SADDLE-NODE CONDITION FOR ETCH STOP ON OXIDE

1. Statement

In a contact etched with C₅F₈/O₂/Ar, let a uniform fluorocarbon film of thickness h ≥ 0 cover the SiO₂ at the bottom. Three rates per unit area define the model.

S is the net carbon supply: carbon deposited minus carbon removed by every channel other than the reaction with the oxide. Removal by oxygen is counted in S. S does not depend on h or on time t.

C(h) is the rate at which the oxide consumes film carbon:

C(h) = C₀ [1 − exp(−h/a)] exp(−h/L).   (1)

The first factor describes a reaction that lacks carbon when the film is thin. The second describes the loss of ion-driven activation through the film. C₀, a and L are positive constants.

The difference between the two rates changes the thickness. With n the number of carbon atoms per unit volume of film, also constant,

n dh/dt = S − C(h).   (2)

Define the critical supply and the critical thickness by

S_c = C₀ · [L/(a + L)] · [a/(a + L)]^(a/L),   (3)

h_c = a ln(1 + L/a).   (4)

Then the following holds for all positive a and L.

(i) For 0 < S < S_c there are exactly two steady films, h₁ < h_c < h₂. The thin film h₁ is stable and the thick film h₂ is unstable. Every film that starts below h₂ tends to h₁, and every film that starts above h₂ grows without bound. Thus h₂ is the threshold for runaway deposition.

(ii) For S = S_c the two steady films merge at h_c. A thinner film grows towards h_c, and a thicker film grows without bound.

(iii) For S > S_c there is no steady film, and the thickness grows without bound from every starting value.

For S ≤ 0 no film of positive thickness is steady, because C(h) > 0 for h > 0. Equation (2) is then used until the film is gone.

2. Consequences for oxide removal and oxygen

Let each film carbon atom consumed by the oxide remove a constant oxide volume ω. The oxide surface then recedes at the speed ωC(h).

Steady etching. On a steady film C(h) = S, so the speed is ωS. In the range 0 < S < S_c it rises with S and approaches ωS_c at the limit.

Etch stop. For S > S_c and a surface that starts bare, dt = n dh/(S − C), so the total depth removed is

D = ωn ∫₀^∞ C(h)/[S − C(h)] dh.   (5)

This depth is finite. Since C ≤ S_c, the denominator is at least S − S_c, and ∫₀^∞ C dh = C₀[L − aL/(a + L)] = C₀L²/(a + L). Hence

D ≤ ωn C₀L² / [(a + L)(S − S_c)].   (6)

For S < S_c and a starting thickness h₀ > h₂, the lower limit in (5) becomes h₀. The depth is again finite: C falls with h beyond h_c, so S − C(h) ≥ S − C(h₀) > 0 throughout the integral. Runaway deposition therefore stops the etch after a finite depth in both cases.

Oxygen limit. Let x be the O₂ fraction of the gas flow, and let oxygen lower the net supply linearly, S = S₀ − βx, with S₀ > S_c and β > 0. A steady film of positive thickness then requires

x_c ≤ x < S₀/β, with x_c = (S₀ − S_c)/β.   (7)

Restart after overgrowth. Suppose the film has already reached a thickness h_s > h_c. It returns to a stable thin film if 0 < S < C(h_s), because h_s then lies between h₁ and h₂. The required oxygen fraction is

x > x_s = [S₀ − C(h_s)]/β, with x < S₀/β.   (8)

Because C(h_s) < S_c, x_s exceeds x_c. An oxygen fraction between x_c and x_s sustains a thin film but does not remove the overgrown one.

Model example. All parameters in this paragraph are assumed: a = 1 nm, L = 2 nm, C₀ = 2 × 10¹⁶ cm⁻² s⁻¹, n = 8 × 10²² cm⁻³, ω = 0.04 nm³, S₀ = 10¹⁶ cm⁻² s⁻¹ and β = 10¹⁷ cm⁻² s⁻¹ per unit of x. The results belong to this model contact:

Critical supply: S_c = 7.70 × 10¹⁵ cm⁻² s⁻¹.
Critical thickness: h_c = 1.10 nm.
Critical oxygen fraction: x_c = 0.0230.
Upper limit of the steady etch speed: ωS_c = 3.08 nm/s.

At x = 0.03 the supply is 7.00 × 10¹⁵ cm⁻² s⁻¹, below S_c. The stable film is 0.674 nm thick, the runaway threshold is 1.69 nm, and the steady etch speed is 2.80 nm/s.

At x = 0.01 the supply is 9.00 × 10¹⁵ cm⁻² s⁻¹, above S_c. No steady film exists, and an initially bare surface recedes by D = 30.9 nm in total. The bound (6) gives 65.5 nm.

If the film has grown to 3 nm, restart requires an oxygen fraction above x_s = 0.0576.

3. First derivation: slope of the consumption curve and linear stability

Step 1, the maximum. Differentiation of (1) gives

C′(h) = C₀ exp(−h/L) B(h), with B(h) = (1/a + 1/L) exp(−h/a) − 1/L.   (9)

The prefactor is positive. B falls strictly from 1/a at h = 0 towards −1/L as h → ∞, so it has one zero, where

exp(−h_c/a) = (1/L)/(1/a + 1/L) = a/(a + L).   (10)

Taking the logarithm gives (4). Thus C rises strictly from 0 on the interval from 0 to h_c and falls strictly towards 0 beyond it.

Step 2, the maximum value. From (10),

1 − exp(−h_c/a) = L/(a + L),

exp(−h_c/L) = [exp(−h_c/a)]^(a/L) = [a/(a + L)]^(a/L).

Their product, multiplied by C₀, is C(h_c) = S_c, which is (3).

Step 3, the steady films. A steady film satisfies C(h) = S. For 0 < S < S_c, the rising branch takes the value S once, at h₁ < h_c, and the falling branch takes it once, at h₂ > h_c. For S = S_c the solution is h_c alone. For S > S_c there is no solution.

The consumption C(h) is compared with the supply S at two oxygen fractions in the model contact, with a = 1 nm, L = 2 nm and C₀ = 2 × 10¹⁶ cm⁻² s⁻¹ held fixed. At x = 0.03 the supply line cuts the curve twice, at h₁ = 0.674 nm on the rising branch and at h₂ = 1.69 nm on the falling one. At x = 0.01 it passes above the maximum, and no steady film is left.

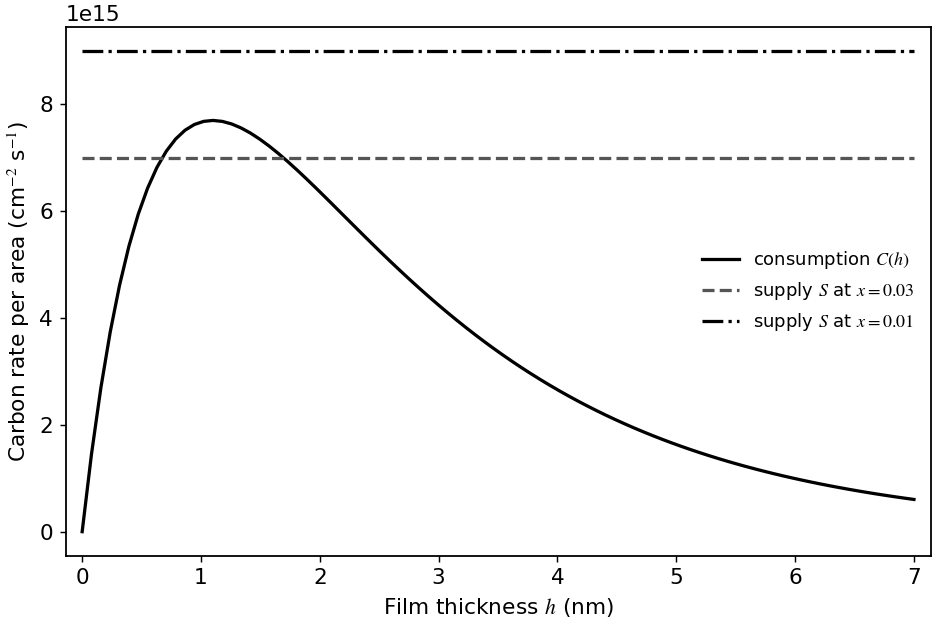

Step 4, stability. Put h = h* + u, where h* is a steady film and u is a small displacement. To first order, (2) becomes

du/dt = −κu, with κ = C′(h*)/n.

Since C(h*) = S, equation (9) can be written as

κ = (S/n) { 1/[a(exp(h*/a) − 1)] − 1/L }.   (11)

On the rising branch κ > 0, so a displacement from h₁ decays. On the falling branch κ < 0, so a displacement from h₂ grows. In the model contact at x = 0.03, κ is 0.473 s⁻¹ at h₁ and −0.240 s⁻¹ at h₂.

Step 5, large displacements. The two branches also fix the sign of dh/dt away from the steady films. Below h₁, C < S and the film grows. Between h₁ and h₂, C > S and the film thins. Above h₂, C < S and the film grows.

A solution cannot cross a steady one, since C′ is bounded and solutions of (2) are therefore unique. A monotonic solution that stays bounded must tend to a zero of S − C; otherwise its speed would stay away from zero and it would leave every bounded interval. Hence all films below h₂ tend to h₁. A film above h₂ has no steady state ahead of it and grows without bound. This proves (i).

For S = S_c, dh/dt is positive on both sides of h_c, and the same argument gives (ii). For S > S_c, dh/dt ≥ (S − S_c)/n > 0, which gives (iii).

Step 6, the type of bifurcation. At h_c, B = 0, so differentiating (9) once more leaves

C″(h_c) = C₀ exp(−h_c/L) B′(h_c).

From (10), B′(h_c) = −(1/a)(1/a + 1/L) · a/(a + L) = −1/(aL). From Step 2, C₀ exp(−h_c/L) = S_c(a + L)/L. Therefore

C″(h_c) = −S_c (a + L)/(aL²).   (12)

With u = h − h_c, equation (2) near the critical point is

n du/dt = (S − S_c) + [S_c(a + L)/(2aL²)] u² + terms of order u³.   (13)

The coefficient of S − S_c and that of u² are both nonzero, and the linear term vanishes at S = S_c. These are the conditions for a saddle-node bifurcation. Setting the right side of (13) to zero gives, to leading order as S approaches S_c from below,

h₂ − h₁ = 2L √{[2a/(a + L)] (1 − S/S_c)}.   (14)

The gap between the working film and the runaway threshold closes as the square root of the remaining supply margin.

4. Second derivation: inequality of weighted means

This route uses no derivative of C and no linearisation.

Step 1, change of variable. Put

y = exp(−h/a), p = a/L, s = S/C₀.

A bare surface has y = 1, and y falls towards 0 as the film thickens. Since exp(−h/L) = y^p, the consumption in units of C₀ is

F(y) = (1 − y) y^p, 0 < y ≤ 1.   (15)

The tool is the inequality of weighted arithmetic and geometric means. For nonnegative numbers v and w and a weight θ between 0 and 1,

v^θ w^(1−θ) ≤ θv + (1 − θ)w,   (16)

with equality if and only if v = w.

Step 2, the upper bound. In (16) take v = 1 − y, w = y/p and θ = 1/(1 + p), so that 1 − θ = p/(1 + p). The arithmetic mean no longer contains y:

[(1 − y) + p · (y/p)]/(1 + p) = 1/(1 + p).

Raising (16) to the power 1 + p gives

(1 − y)(y/p)^p ≤ (1 + p)^(−(1+p)).

Multiplication by p^p yields

F(y) ≤ s_c, with s_c = p^p/(1 + p)^(1+p) = [1/(1 + p)] · [p/(1 + p)]^p.   (17)

With p = a/L, 1/(1 + p) = L/(a + L) and p/(1 + p) = a/(a + L). Hence C₀s_c is the S_c of (3).

Equality requires 1 − y = y/p, that is, y_c = p/(1 + p) = a/(a + L). The corresponding thickness is −a ln y_c = a ln(1 + L/a), which is (4). The bound is therefore attained at one thickness and nowhere else.

Step 3, values between two points. Let y_A and y_B be different numbers between 0 and 1 with F(y_A) ≥ s and F(y_B) ≥ s, where s > 0. Let y = θy_A + (1 − θ)y_B be any point strictly between them. Applying (16) twice gives

y > y_A^θ y_B^(1−θ),

1 − y = θ(1 − y_A) + (1 − θ)(1 − y_B) > (1 − y_A)^θ (1 − y_B)^(1−θ).

Raise the first line to the power p and multiply it by the second:

F(y) > F(y_A)^θ F(y_B)^(1−θ) ≥ s.   (18)

So F exceeds s everywhere strictly between two points at which it is at least s.

Step 4, exactly two steady films. Let 0 < s < s_c. F is continuous, tends to 0 as y → 0, equals s_c at y_c, and equals 0 at y = 1. By the intermediate value theorem it equals s at some y₂ below y_c and at some y₁ above y_c. By (18), F > s between y₂ and y₁.

Outside this interval F < s. If some y < y₂ had F(y) ≥ s, then y₂ would lie strictly between y and y₁, and (18) would give F(y₂) > s, a contradiction. The same argument, with y₁ between y₂ and y, excludes F(y) ≥ s for y₁ < y < 1. At y = 1, F = 0 < s.

There are thus exactly two steady films, h₁ = −a ln y₁ and h₂ = −a ln y₂. Since y₂ < y_c < y₁, the order is h₁ < h_c < h₂.

Step 5, the motion of the film. In the new variables (2) reads

dh/dt = (C₀/n)[s − F(y)].   (19)

By Step 4 the thickness grows below h₁, shrinks between h₁ and h₂, and grows above h₂.

Solutions do not cross a steady one. Each exponential factor in (1) changes by at most |h − g|/a or |h − g|/L between thicknesses h and g, because 1 − exp(−z) ≤ z for z ≥ 0. Both factors lie between 0 and 1. Hence

|C(h) − C(g)| ≤ C₀(1/a + 1/L)|h − g|,

a Lipschitz condition that makes solutions of (2) unique.

A film below h₂ is therefore confined and moves monotonically towards h₁. Its limit must be steady, since a nonzero limiting speed would carry it out of the confined range, and h₁ is the steady film available to it. A film above h₂ grows monotonically and has no steady limit, so it exceeds every finite thickness. This proves (i), including the stability of h₁ and the role of h₂ as a threshold.

For s = s_c, (17) gives s − F > 0 except at y_c. Films below h_c grow towards h_c, and films above it grow without bound, which is (ii). For s > s_c, dh/dt ≥ C₀(s − s_c)/n > 0, which is (iii).

5. What each route assumes

Both routes assume the carbon balance (2) for a uniform film, the consumption law (1), positive constants C₀, a, L and n, and a supply S independent of thickness and time. Neither needs a particular ratio a/L.

The first route assumes that C can be differentiated. Linear stability uses the first derivative; the normal form (13) also uses the second derivative and a bounded third derivative near h_c. Law (1) meets these conditions. The exponential form gives the single zero of B, the values (3) and (4), the rate (11), and the nonzero curvature (12) on which (13) and (14) rest. The counting in Step 3 and the signs in Step 5 use less: a continuous curve that starts at zero, rises strictly to one maximum and then falls strictly towards zero. In return for differentiability, this route gives the relaxation rate (11) and the square-root law (14).

The second route assumes that consumption can be written as the product (1 − y)y^p in one variable y. This is where both exponential factors enter. It also uses continuity and the Lipschitz condition. It gives the bound, the number of steady films and the fate of every starting thickness without a small displacement, but it gives no relaxation rate and no law for the gap near S_c.

The consequences in Section 2 add two premises that neither proof uses: a constant oxide volume ω per consumed carbon atom, and a linear reduction of S by oxygen.